Dear Jonas,

Here is your recess-etch question as a worked problem: how thin must the channel under the gate be for the transistor to be off at zero gate voltage, and how does an etch error shift the threshold?

PROBLEM

An n-type gallium oxide channel lies on an insulating layer. Under the gate it is etched from the thickness h to the remaining thickness a, then covered with an Al₂O₃ gate oxide.

Given data:
Donor density: N = 3 × 10¹⁶ cm⁻³
Oxide thickness: t_ox = 30 nm
Channel thickness before the etch: h = 300 nm

Assumed model parameters:
Relative permittivity of the channel: κ_s = 10
Relative permittivity of the oxide: κ_ox = 8
Flat-band voltage: V_FB = 1 V

The numerical results therefore belong to this model.

(a) Find the threshold voltage V_T as a function of a.
(b) Find the critical thickness a_c below which the device is normally off, and the etch depth that reaches it.
(c) Find the thickness for V_T = 0.3 V, and the threshold that results if the etch stops 5 nm too early.

PREMISES

The problem is one-dimensional. All donors are ionised, the depleted region holds no mobile carriers, and its edge is sharp. The insulating layer below carries neither charge nor field. Source and drain are at 0 V, the reference for the gate voltage V_G. At V_G = V_FB there is no field in the channel. Fixed oxide and interface charge is contained in V_FB, which I take to be independent of a.

SOLUTION

(a) Threshold voltage

Write q for the elementary charge, ε_s = κ_s ε₀, ε_ox = κ_ox ε₀ and C_ox = ε_ox/t_ox, the oxide capacitance per area. Let x run from the oxide interface down into the channel, and let the channel be depleted from x = 0 to x = w. Poisson's equation, dE/dx = qN/ε_s, with E(w) = 0 gives

E(x) = −qN(w − x)/ε_s.

The neutral channel is at potential 0. Integrating dφ/dx = −E from the interface to w gives the interface potential

φ(0) = −qN w²/(2ε_s).

Relative to flat band, the displacement in the oxide changes by −qNw. This lowers the gate potential by a further qNw/C_ox, so

V_G = V_FB − qN [w²/(2ε_s) + w/C_ox].

The channel is cut off when the depletion edge reaches its bottom, w = a:

V_T = V_FB − qN [a²/(2ε_s) + a/C_ox].

(b) Critical thickness

V_T falls steadily as a grows, so the device is normally off (V_T > 0) when a is below the positive root of V_T = 0. That root exists for V_FB > 0:

a_c = √[(ε_s/C_ox)² + 2ε_s V_FB/(qN)] − ε_s/C_ox.

For V_FB ≤ 0, V_T is negative at every a > 0, and no recess makes the device normally off.

Two quantities carry the numbers:

ε_s/C_ox = (κ_s/κ_ox) t_ox = (10/8) × 30 nm = 37.5 nm

qN/ε_s = 5.429 × 10⁻⁵ V/nm²

Hence

a_c = √[(37.5 nm)² + 2 × 1 V/(5.429 × 10⁻⁵ V/nm²)] − 37.5 nm
= 158.1 nm.

The etch depth d = h − a must therefore exceed 300 nm − 158.1 nm = 141.9 nm.

(c) Target threshold and etch error

For a required threshold V_T, the same quadratic holds with V_FB replaced by V_FB − V_T:

a = √[(37.5 nm)² + 2 × (1 V − 0.3 V)/(5.429 × 10⁻⁵ V/nm²)] − 37.5 nm
= 127.4 nm.

Your target etch depth is 172.6 nm.

Differentiating V_T gives the sensitivity to remaining thickness:

dV_T/da = −qN (a/ε_s + 1/C_ox) = −(qN/ε_s)(a + ε_s/C_ox).

At the target this is −8.95 mV/nm; at a_c it is −10.6 mV/nm. Since d = h − a, the sensitivity to etch depth has the opposite sign: a deeper etch raises V_T.

If the etch stops early by δ, the remaining thickness is a + δ. Because V_T is quadratic in a, its change has two terms:

ΔV_T = −(qN/ε_s) [(a + ε_s/C_ox) δ + δ²/2].

For δ = 5 nm,

ΔV_T = −(44.76 mV + 0.68 mV) = −45.44 mV.

The threshold becomes 254.56 mV, so the device is still normally off. It stays so until the etch is too shallow by a_c − a = 30.7 nm, which is your full margin on that side.

How does the threshold change as the etch thins the channel from its full 300 nm? The plot shows V_T against the remaining thickness a, with N = 3 × 10¹⁶ cm⁻³, t_ox = 30 nm, κ_s = 10, κ_ox = 8 and V_FB = 1 V held fixed. As a shrinks, V_T rises ever less steeply, crossing zero at a_c and reaching 0.3 V at the target thickness.

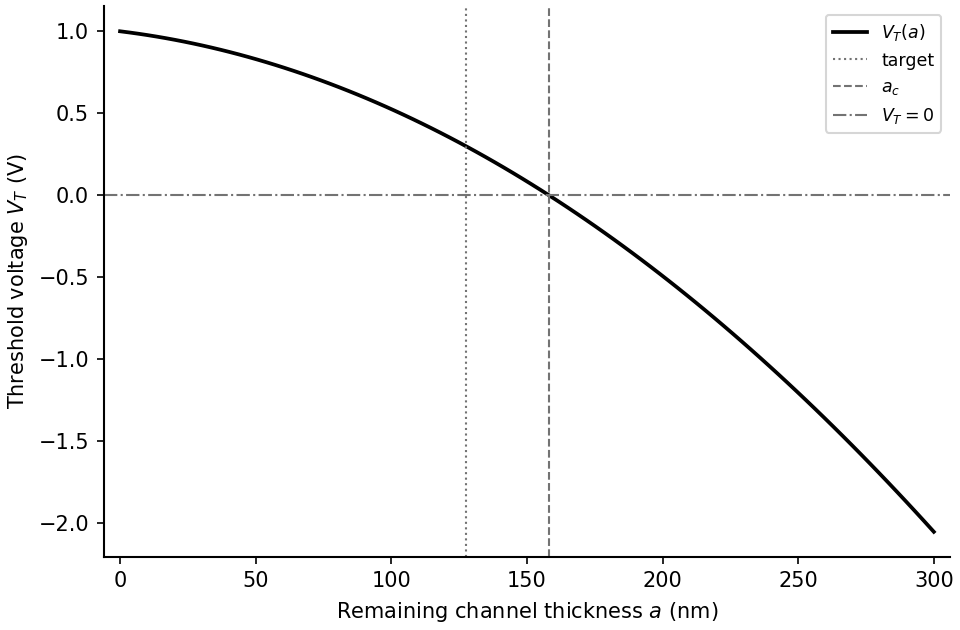

Best regards,
Klara